# Appendix: Peierls barrier and depinning field of a lattice-pinned ferroelectric wall

## Model and conventions

A planar wall separates two antiparallel domains. Its normal is the $x$ axis, and the polarisation $P$ points along $\pm z$, parallel to the wall. $P$ tends to $+P_s$ for $x\to+\infty$ and to $-P_s$ for $x\to-\infty$. SI units are used, and energies are per unit wall area.

The continuum energy density, measured from that of a uniform domain, is

$$e=\frac{\kappa}{2}\left(\frac{dP}{dx}\right)^2+\frac{b}{4}\left(P^2-P_s^2\right)^2,\qquad \kappa,b>0 .$$

The lattice enters through three premises.

1. The crystal consists of planes at $x=na$, with integer $n$ and one polarisation value per plane.
2. The wall keeps its continuum profile while its centre $X$ moves.
3. The wall energy is the continuum density sampled on the planes, each plane standing for a thickness $a$:

$$\sigma(X)=a\sum_{n=-\infty}^{\infty}e(na-X),$$

where $e(x)$ is the density of a wall centred at $x=0$. The symbol $\sigma$ without argument denotes the continuum wall energy $\int e\,dx$. The width parameter $\delta$ is defined by $P=P_s\tanh(x/\delta)$, and $r=\delta/a$.

## Problem 1. The energy density of the wall

Show that $P=P_s\tanh(x/\delta)$ is an equilibrium profile, find $\delta$, and express $e(x)$ through $\sigma$ and $\delta$.

**Solution.** Stationarity of $\int e\,dx$ requires

$$\kappa\frac{d^2P}{dx^2}=bP\left(P^2-P_s^2\right).$$

Write $\tau=\tanh(x/\delta)$. The left side becomes $-2\kappa P_s\tau(1-\tau^2)/\delta^2$ and the right side $-bP_s^3\tau(1-\tau^2)$. They agree for every $x$ if

$$\delta^2=\frac{2\kappa}{bP_s^2}.$$

The gradient term is then $\kappa P_s^2\,\mathrm{sech}^4(x/\delta)/(2\delta^2)$. The double-well term is $bP_s^4\,\mathrm{sech}^4(x/\delta)/4$, which is the same quantity by the relation for $\delta$. Their sum is

$$e(x)=\frac{\kappa P_s^2}{\delta^2}\,\mathrm{sech}^4\frac{x}{\delta}.$$

With $\int_{-\infty}^{\infty}\mathrm{sech}^4u\,du=\int_{-1}^{1}(1-\tau^2)\,d\tau=4/3$, the wall energy is $\sigma=4\kappa P_s^2/(3\delta)$. Eliminating $\kappa$ gives

$$e(x)=\frac{3\sigma}{4\delta}\,\mathrm{sech}^4\frac{x}{\delta}.$$

## Problem 2. The Fourier transform of $\mathrm{sech}^4$

Evaluate $F_4(q)=\int_{-\infty}^{\infty}\mathrm{sech}^4u\;e^{iqu}\,du$ for real $q$.

**Solution.** Begin with $F_2(q)=\int_{-\infty}^{\infty}\mathrm{sech}^2u\;e^{iqu}\,du$ for $q\neq0$. Integrate around the rectangle whose long sides are the real axis and the line $\mathrm{Im}\,u=\pi$. The short sides contribute nothing when they recede to infinity. Since $\mathrm{sech}^2$ has period $i\pi$, the two long sides together give $(1-e^{-\pi q})F_2$.

The enclosed pole is at $u=i\pi/2$. With $u=i\pi/2+w$ one has $\cosh u=i\sinh w$, so the integrand is

$$-\frac{e^{-\pi q/2}\,e^{iqw}}{\sinh^2w},$$

with residue $-iq\,e^{-\pi q/2}$. Hence

$$F_2(q)=\frac{2\pi q\,e^{-\pi q/2}}{1-e^{-\pi q}}=\frac{\pi q}{\sinh(\pi q/2)} .$$

Differentiating twice gives

$$\frac{d^2}{du^2}\mathrm{sech}^2u=4\,\mathrm{sech}^2u-6\,\mathrm{sech}^4u .$$

Under the transform the second derivative becomes multiplication by $-q^2$. Therefore

$$F_4(q)=\frac{q^2+4}{6}F_2(q)=\frac{\pi q\,(q^2+4)}{6\sinh(\pi q/2)} .$$

The value at $q=0$ follows by continuity and is $4/3$, as in Problem 1.

## Problem 3. The periodic wall energy

Use Poisson summation to write $\sigma(X)$ as a Fourier series in $X$.

**Solution.** For a smooth, rapidly decaying function $h$, Poisson's formula reads

$$a\sum_n h(na)=\sum_k\hat h\!\left(\frac{2\pi k}{a}\right),\qquad \hat h(Q)=\int_{-\infty}^{\infty}h(x)\,e^{-iQx}\,dx .$$

Take $h(x)=e(x-X)$. The shift multiplies the transform by $e^{-iQX}$. As $e$ is even, the terms $k$ and $-k$ combine into a cosine:

$$\sigma(X)=\sigma\left[1+2\sum_{k=1}^{\infty}s_k\cos\frac{2\pi kX}{a}\right].$$

The coefficient is $s_k=\tfrac34F_4(2\pi kr)$, because the factor $\delta$ from the change of variable cancels the $1/\delta$ in $e$. Inserting $F_4$,

$$s_k=\frac{\pi^2kr\left(1+\pi^2k^2r^2\right)}{\sinh(\pi^2kr)} .$$

The mean of $\sigma(X)$ over one period is the continuum energy $\sigma$. The lattice adds an oscillation of period $a$.

## Problem 4. The barrier

Find the peak-to-peak barrier $\Delta_\sigma$, state when the first harmonic suffices, and obtain the form for $r\to\infty$.

**Solution.** All $s_k$ are positive, so $\sigma(X)$ is largest at $X=0$, with the wall centred on a plane. To locate the minimum, put $\theta=2\pi X/a$ and differentiate:

$$\frac{d\sigma}{dX}=-\frac{4\pi\sigma}{a}\sum_{k\ge1}k\,s_k\sin k\theta .$$

Two inequalities control the higher terms. The first is $|\sin k\theta|\le k|\sin\theta|$. The second follows from the formula for $s_k$, since $(1+\pi^2k^2r^2)/(1+\pi^2r^2)\le k^2$ and $\sinh y/\sinh ky\le e^{-(k-1)y}$ for $y>0$:

$$\frac{s_k}{s_1}\le k^3e^{-(k-1)\pi^2r}.$$

The terms with $k\ge2$ therefore amount to at most $B(r)\,s_1|\sin\theta|$, where

$$B(r)=\sum_{k\ge2}k^5e^{-(k-1)\pi^2r}.$$

If $B(r)<1$, the slope has the sign of $-\sin\theta$. The energy then falls steadily from $X=0$ to $X=a/2$, and the minimum lies midway between two planes. Even harmonics cancel in the difference of the two energies, which leaves

$$\Delta_\sigma=\sigma(0)-\sigma(a/2)=4\sigma\,(s_1+s_3+s_5+\dots).$$

Keeping the first harmonic,

$$\Delta_\sigma\simeq4\sigma s_1=\frac{4\pi^2\sigma\,r\,(1+\pi^2r^2)}{\sinh(\pi^2r)} .$$

This can be rearranged without further approximation as

$$4\sigma s_1=8\pi^4\sigma\,r^3e^{-\pi^2r}\;\frac{1+1/(\pi^2r^2)}{1-e^{-2\pi^2r}} .$$

The last fraction tends to 1 for $r\to\infty$, and so does the ratio of the full odd sum to $s_1$. The wide-wall form is thus

$$\Delta_\sigma\to8\pi^4\,\sigma\left(\frac{\delta}{a}\right)^3\exp\!\left(-\frac{\pi^2\delta}{a}\right).$$

The prefactor $8\pi^4$ equals 779, so the power and the exponential alone do not give the magnitude of the barrier.

## Problem 5. The depinning field

A uniform field $E>0$ is applied along $+z$. It couples to the continuous profile through the energy density $-EP$, and the profile and $P_s$ are held fixed. With the first harmonic of $\sigma(X)$, find the field $E_P$ at which the barrier disappears, and the barrier that remains for $0\le E<E_P$.

**Solution.** Moving the wall from $0$ to $X$ changes $\int P\,dx$ by $-2P_sX$, because a layer of thickness $X$ turns from $+P_s$ to $-P_s$. The field energy changes by $+2P_sEX$. Apart from a constant, the total energy is

$$G(X)=\frac{\Delta_\sigma}{2}\cos\frac{2\pi X}{a}+2P_sEX .$$

The field drives the wall towards $-x$, which enlarges the domain with $P=+P_s$. A stationary position requires

$$2P_sE=\frac{\pi\Delta_\sigma}{a}\sin\frac{2\pi X}{a} .$$

The right side cannot exceed $\pi\Delta_\sigma/a$. Stationary positions therefore cease to exist above

$$E_P=\frac{\pi\,\Delta_\sigma}{2P_s\,a} .$$

For the remaining barrier set $\varepsilon=E/E_P$, which turns the energy into $G=(\Delta_\sigma/2)(\cos\theta+\varepsilon\theta)$. Its maximum is at $\theta_1=\arcsin\varepsilon$ and the neighbouring minimum at $\theta_2=\pi-\arcsin\varepsilon$. The wall moves from $\theta_2$ over $\theta_1$, so the barrier is

$$G(\theta_1)-G(\theta_2)=\Delta_\sigma\left[\sqrt{1-\varepsilon^2}-\varepsilon\arccos\varepsilon\right].$$

It equals $\Delta_\sigma$ at $\varepsilon=0$ and vanishes at $\varepsilon=1$.

## Problem 6. A wall in tetragonal PbTiO$_3$ with $\delta$ near one cell

The wall separates antiparallel domains polarised along the $c$ axis, and its normal is an $a$ axis. The compiled lattice constants at 300 K are $a=$ 3.904 Å and $c=$ 4.152 Å (both listed by Wikipedia). Assume a continuum wall energy $\sigma=$ 0.15 J/m², a polarisation $P_s=$ 0.75 C/m², and width ratios $r=$ 0.75, 1 and 1.25. Find the barrier and the depinning field, and determine how sensitive the barrier is to the width.

**Solution.** The planes are stacked along the wall normal, so their spacing is the lattice constant $a$. The constant $c$ lies in the wall plane and enters only the area of a wall cell. Since $\sigma$, $P_s$ and $r$ are assumed, the results belong to a model wall with the plane spacing of PbTiO$_3$.

*Check of the premises.* At the smallest ratio, $B=$ 0.0196. This is below 1, and $B$ decreases as $r$ grows. The minimum therefore lies midway between planes for all three widths.

*Barrier and field.* In the table, the direct sum is $[\sigma(0)-\sigma(a/2)]/\sigma$ from the sum over planes. The next two columns are the first-harmonic result and the wide-wall form. $E_P$ is calculated from the first harmonic, with $\sigma$ and $P_s$ held fixed.

| $r=\delta/a$ | $\delta$ (nm) | Direct sum | $4s_1$ | $8\pi^4r^3e^{-\pi^2r}$ | $E_P$ (V/m) |
|---|---|---|---|---|---|
| 0.75 | 0.293 | 0.237 | 0.237 | 0.201 | 1.90 × 10⁸ |
| 1 | 0.390 | 0.0444 | 0.0444 | 0.0403 | 3.57 × 10⁷ |
| 1.25 | 0.488 | 0.00711 | 0.00711 | 0.00668 | 5.72 × 10⁶ |

The first harmonic reproduces the direct sum to better than one part in $10^4$ in each row. The wide-wall form is lower than the first harmonic in each row. At $\delta=a$ it gives 0.908 of the first-harmonic value.

The step from the first harmonic to the wide-wall form replaces the last fraction in the rearranged barrier of Problem 4 by 1. The plot shows both forms, divided by $\sigma$, against the width ratio $r$. Both fall steeply as the wall widens, and the wide-wall form stays below the first harmonic, with a relative gap that shrinks towards larger $r$.

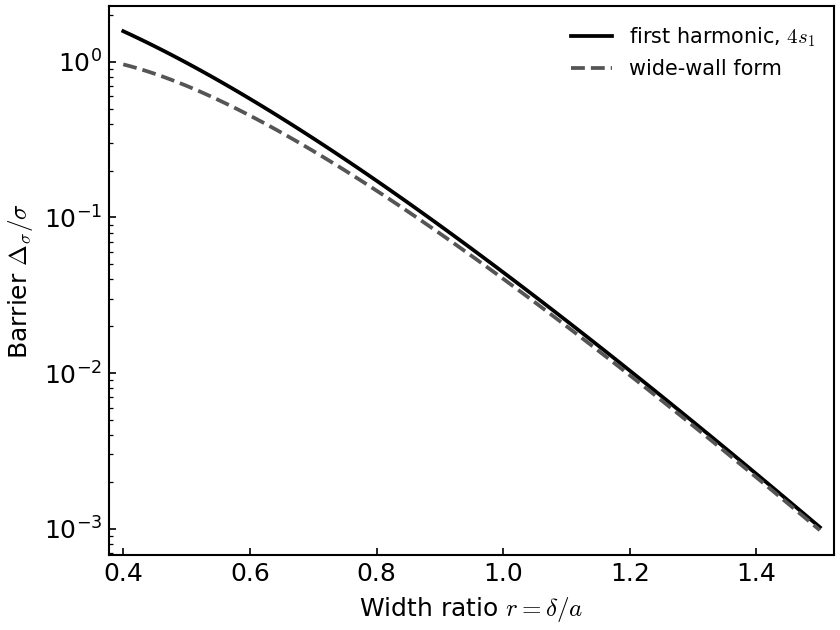

For $\delta=a$ the barrier is

$$\Delta_\sigma=4\sigma s_1 ,$$

which evaluates to 0.00666 J/m². The area of a wall cell is $ac$, so the barrier per wall cell is 6.74 meV. A rigid wall section of $N$ cells has $N$ times this barrier. The depinning field is

$$E_P=\frac{\pi\Delta_\sigma}{2P_sa} ,$$

which evaluates to 3.57 × 10⁷ V/m. The steepest slope of the full plane sum, divided by $2P_s$, gives the same field to better than one part in $10^4$.

At half the depinning field, the formula of Problem 5 leaves the fraction 0.342 of the barrier, or 2.31 meV per wall cell.

*Sensitivity to the width.* Differentiating the logarithm of the first-harmonic barrier at fixed $\sigma$ gives

$$\frac{d\ln\Delta_\sigma}{d\ln r}=1+\frac{2\pi^2r^2}{1+\pi^2r^2}-\pi^2r\coth(\pi^2r) .$$

At $\delta=a$ this logarithmic slope is −7.05. Between the narrowest and the widest wall in the table, the depinning field falls by a factor of 33.3. By contrast, $E_P$ is merely proportional to $\sigma$ and inversely proportional to $P_s$ at fixed $r$ and $a$. For a wall about one cell wide, a given small relative change in $\delta$ therefore shifts the depinning field more than the same relative change in $\sigma$ or $P_s$.